\section*{Which point of a short channel sets the swing and the drain-induced barrier lowering?}

\subsection*{Question}

I am modelling an n-channel silicon nanosheet transistor with a channel length $L$ of 15~nm. In the depleted channel I use
\begin{equation}
\frac{d^2p}{dx^2}=\frac{p-p_g}{s^2},
\label{eq:ode}
\end{equation}
where $p(x)$ is the electrostatic potential, $p_g$ is the value that the gate would impose on a very long channel, and the natural length $s$ is 3~nm. I would like the subthreshold swing and the threshold shift per volt of drain bias as functions of $L/s$. I can solve the equation, but the potential minimum moves when the drain bias or the gate voltage changes. Does this motion enter the result, and at which point should I evaluate the potential?

\subsection*{Answer}

The potential is to be evaluated at its minimum, which is the top of the barrier for electrons. The motion of that point drops out of the first derivatives, because the slope of the potential vanishes there. At small drain bias the minimum lies at mid-channel, and both results follow from the solution at that point.

\paragraph{Premises.}
\begin{enumerate}
\item The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The length $s$ is independent of position and bias. The gate acts through $p_g=V_G-V_0$, with $V_0$ independent of position and bias, so that $dp_g/dV_G=1$.
\item The contacts fix $p(0)=V_b$ and $p(L)=V_b+V$, where $V\ge 0$ is the drain bias and $V_b$ is constant. In the subthreshold regime $a\equiv V_b-p_g>0$.
\item The electrons are nondegenerate and cross the barrier top by thermionic emission alone. With $p_m$ the minimum of $p$, the barrier seen from the source is $q\varphi$, where $\varphi=V_b-p_m$. The barrier seen from the drain is $q(\varphi+V)$. Both fluxes have the same prefactor $K$, which does not depend on bias.
\item The threshold voltage $V_T$ is the gate voltage at which $\varphi$ equals a fixed value $\varphi_t>0$.
\end{enumerate}

The difference of the two fluxes gives the current
\begin{equation}
I=K\,e^{-q\varphi/kT}\left(1-e^{-qV/kT}\right).
\label{eq:current}
\end{equation}
Fixing $\varphi$ is therefore the same as fixing the current divided by the bracket. This definition keeps the explicit drain-bias dependence of the bracket out of the threshold shift.

\paragraph{Step 1: the potential.}
Since $p_g$ does not depend on $x$, the difference $u=p-p_g$ obeys $u''=u/s^2$, with $u(0)=a$ and $u(L)=a+V$. The function $\sinh[(L-x)/s]$ vanishes at the drain and $\sinh(x/s)$ vanishes at the source. Both solve the equation, so the boundary values fix their coefficients:
\begin{equation}
u(x)=\frac{a\sinh[(L-x)/s]+(a+V)\sinh(x/s)}{\sinh(L/s)}.
\label{eq:u}
\end{equation}

Both terms are nonnegative and at least one is positive at each point, so $u>0$ and hence $u''>0$. The potential is strictly convex and has at most one stationary point. Its end slopes are
\begin{equation}
u'(0)=\frac{a+V-a\cosh(L/s)}{s\,\sinh(L/s)},\qquad
u'(L)=\frac{(a+V)\cosh(L/s)-a}{s\,\sinh(L/s)}.
\label{eq:slopes}
\end{equation}
The second slope is positive. The first is negative when
\begin{equation}
V<a\left[\cosh(L/s)-1\right].
\label{eq:cond}
\end{equation}
Under this condition there is one minimum $x_m$ inside the channel. The condition holds as $V\to0$ at fixed $a>0$.

\paragraph{Step 2: why the motion of the minimum drops out.}
The minimum value is $p_m=p(x_m;p_g,V)$, where $x_m$ itself depends on $p_g$ and $V$. Because $u''(x_m)>0$, the implicit function theorem makes $x_m$ a differentiable function of both. The chain rule gives
\begin{equation}
\frac{\partial p_m}{\partial p_g}
=\left.\frac{\partial p}{\partial p_g}\right|_{x=x_m}
+p'(x_m)\,\frac{\partial x_m}{\partial p_g}
=\left.\frac{\partial p}{\partial p_g}\right|_{x=x_m},
\end{equation}
since $p'(x_m)=0$. The same argument holds for the derivative with respect to $V$.

For the gate derivative, insert $a=V_b-p_g$ in \eqref{eq:u} and differentiate $p=p_g+u$ at fixed $x$:
\begin{equation}
\frac{\partial p}{\partial p_g}
=1-\frac{\sinh[(L-x)/s]+\sinh(x/s)}{\sinh(L/s)}.
\end{equation}
The numerator equals $2\sinh(L/2s)\cosh[(x-L/2)/s]$, and the denominator equals $2\sinh(L/2s)\cosh(L/2s)$. With the abbreviation
\begin{equation}
C=\cosh\frac{L}{2s},
\end{equation}
the two derivatives of the minimum are
\begin{equation}
\frac{\partial p_m}{\partial p_g}=1-\frac{\cosh[(x_m-L/2)/s]}{C},
\qquad
\frac{\partial p_m}{\partial V}=\frac{\sinh(x_m/s)}{\sinh(L/s)}.
\label{eq:derivs}
\end{equation}

At $V=0$ the two ends have equal potentials and $u$ is symmetric about $L/2$, so $x_m=L/2$. By continuity $x_m\to L/2$ as $V\to0$. The derivatives in \eqref{eq:derivs} then become
\begin{equation}
\frac{\partial p_m}{\partial p_g}\to 1-\frac1C,
\qquad
\frac{\partial p_m}{\partial V}\to\frac{\sinh(L/2s)}{\sinh(L/s)}=\frac{1}{2C}.
\label{eq:small}
\end{equation}

\paragraph{Step 3: the swing.}
The swing $S$ is the gate-voltage change per decade of current at fixed drain bias, $1/S=\partial\log_{10}I/\partial V_G$. At fixed $V>0$ the bracket in \eqref{eq:current} is constant. Since $\varphi=V_b-p_m$ and $dp_g/dV_G=1$,
\begin{equation}
\frac1S=\frac{q}{kT\ln10}\,\frac{\partial p_m}{\partial p_g}.
\end{equation}
Now let $V\to0$ and use \eqref{eq:small}:
\begin{equation}
\boxed{S=\frac{\ln(10)\,kT/q}{1-\operatorname{sech}(L/2s)}}
\label{eq:swing}
\end{equation}
At finite $V$ the hyperbolic cosine in the first expression of \eqref{eq:derivs} is at least 1. The gate derivative is then no larger than its small-bias limit, and the swing is no smaller than \eqref{eq:swing}.

\paragraph{Step 4: the threshold shift.}
At threshold $\varphi$ is fixed, and therefore $p_m$ is fixed. A change of drain bias must be compensated by a change of gate voltage:
\begin{equation}
0=dp_m=\frac{\partial p_m}{\partial p_g}\,dV_T+\frac{\partial p_m}{\partial V}\,dV .
\end{equation}
With the limits in \eqref{eq:small}, the threshold voltage falls with drain bias at the rate
\begin{equation}
\boxed{D\equiv-\left.\frac{dV_T}{dV}\right|_{V\to0}
=\frac{1/(2C)}{1-1/C}
=\frac{1}{2\left[\cosh(L/2s)-1\right]}}
\label{eq:dibl}
\end{equation}
The numerator is the lowering of the barrier by the drain at fixed gate voltage. The denominator converts this lowering into an equivalent gate voltage. The threshold shift per drain volt is therefore larger than the barrier shift per drain volt by the factor $C/(C-1)$.

Two consequences follow. First, writing $S_0=\ln(10)\,kT/q$, equation \eqref{eq:swing} gives $S/S_0=C/(C-1)=1+1/(C-1)$, so
\begin{equation}
\frac{S}{S_0}=1+2D .
\label{eq:link}
\end{equation}
Within these premises the swing and the threshold shift carry the same information about $L/s$. Second, expressing the hyperbolic cosine by exponentials gives
\begin{equation}
D=\frac{e^{-L/2s}}{\left(1-e^{-L/2s}\right)^2},
\end{equation}
which approaches $e^{-L/2s}$ for $L\gg 2s$. The decay length of the threshold shift with channel length is then $2s$, because the barrier top lies half a channel length from the drain.

The threshold shift per volt of drain bias, $D$, is plotted on a logarithmic scale against $L/s$ in the limit of small drain bias, together with its long-channel form $e^{-L/2s}$. The full result lies above the exponential and approaches it as the channel lengthens. At the nanosheet's ratio $L/s$ of 5.0, the full result is 97.4 mV per volt and the exponential gives 82.1 mV per volt.

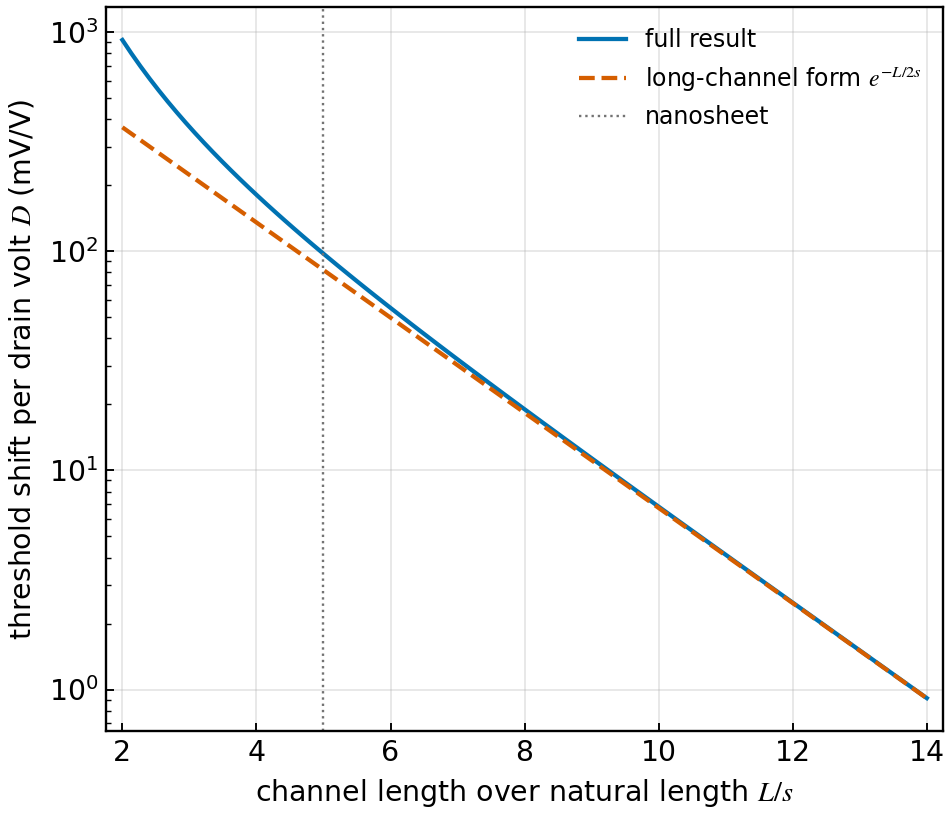

\paragraph{Step 5: the shift at finite drain bias.}
The threshold condition can also be solved without expanding in $V$. The quantity $u^2-s^2u'^2$ is constant along the channel, because its derivative is $2u'(u-s^2u'')=0$. At $x_m$ it equals $u_m^2$, where $u_m=p_m-p_g$. Evaluating it at $x=0$ with \eqref{eq:slopes} gives
\begin{equation}
u_m^2=a^2-\frac{\left[a+V-a\cosh(L/s)\right]^2}{\sinh^2(L/s)}
=\frac{a(a+V)}{C^2}-\frac{V^2}{\sinh^2(L/s)} .
\label{eq:um}
\end{equation}
The last form uses $\cosh(L/s)+1=2C^2$.

At threshold $u_m=a-\varphi_t$. Inserting this and using $\sinh^2(L/s)=4C^2(C^2-1)$ turns \eqref{eq:um} into a quadratic equation for $a$:
\begin{equation}
(C^2-1)a^2-(2C^2\varphi_t+V)a+C^2\varphi_t^2+\frac{V^2}{4(C^2-1)}=0 .
\end{equation}
Its discriminant simplifies to $4C^2\varphi_t(\varphi_t+V)$, and the root with $u_m>0$ and an interior minimum is
\begin{equation}
a=\frac{2C^2\varphi_t+V+2C\sqrt{\varphi_t(\varphi_t+V)}}{2(C^2-1)} .
\label{eq:root}
\end{equation}
To exclude the other root, note that \eqref{eq:cond} reads $V<2(C^2-1)a$. For the lower root this requires $V<(C^2-1)\varphi_t$. The requirement $u_m>0$ would demand $V^2>4(C^2-1)\varphi_t(\varphi_t+V)$, which contradicts the preceding inequality. The upper root meets both conditions for every $V\ge0$.

Since $V_T=V_0+V_b-a$, the fall of the threshold between zero drain bias and $V$ is
\begin{equation}
V_T(0)-V_T(V)=\frac{V+2C\left[\sqrt{\varphi_t(\varphi_t+V)}-\varphi_t\right]}{2(C^2-1)} .
\label{eq:finite}
\end{equation}
For small $V$ the square bracket tends to $V/2$, and the right side becomes $V(1+C)/[2(C^2-1)]=DV$, in agreement with \eqref{eq:dibl}. For $V>0$ the bracket is smaller than $V/2$, because $\varphi_t(\varphi_t+V)<(\varphi_t+V/2)^2$. The shift at finite bias is therefore smaller than $DV$.

\paragraph{Numbers for the nanosheet.}
Take $L$ as 15~nm, $s$ as 3~nm and a temperature of 300~K. Then $L/2s$ is 2.50 and $C$ is 6.13. The long-channel swing $S_0$ is 59.5~mV per decade, and \eqref{eq:swing} gives
\begin{equation}
S=71.1\ \text{mV per decade}.
\end{equation}
Equation \eqref{eq:dibl} gives
\begin{equation}
D=97.4\ \text{mV per volt of drain bias}.
\end{equation}

For a drain bias of 50~mV the linear law predicts a threshold fall of 4.87~mV. With an assumed threshold barrier $\varphi_t$ of 0.4~V, the finite-bias formula \eqref{eq:finite} gives 4.75~mV. These are results of the model with the stated $s$ and $\varphi_t$.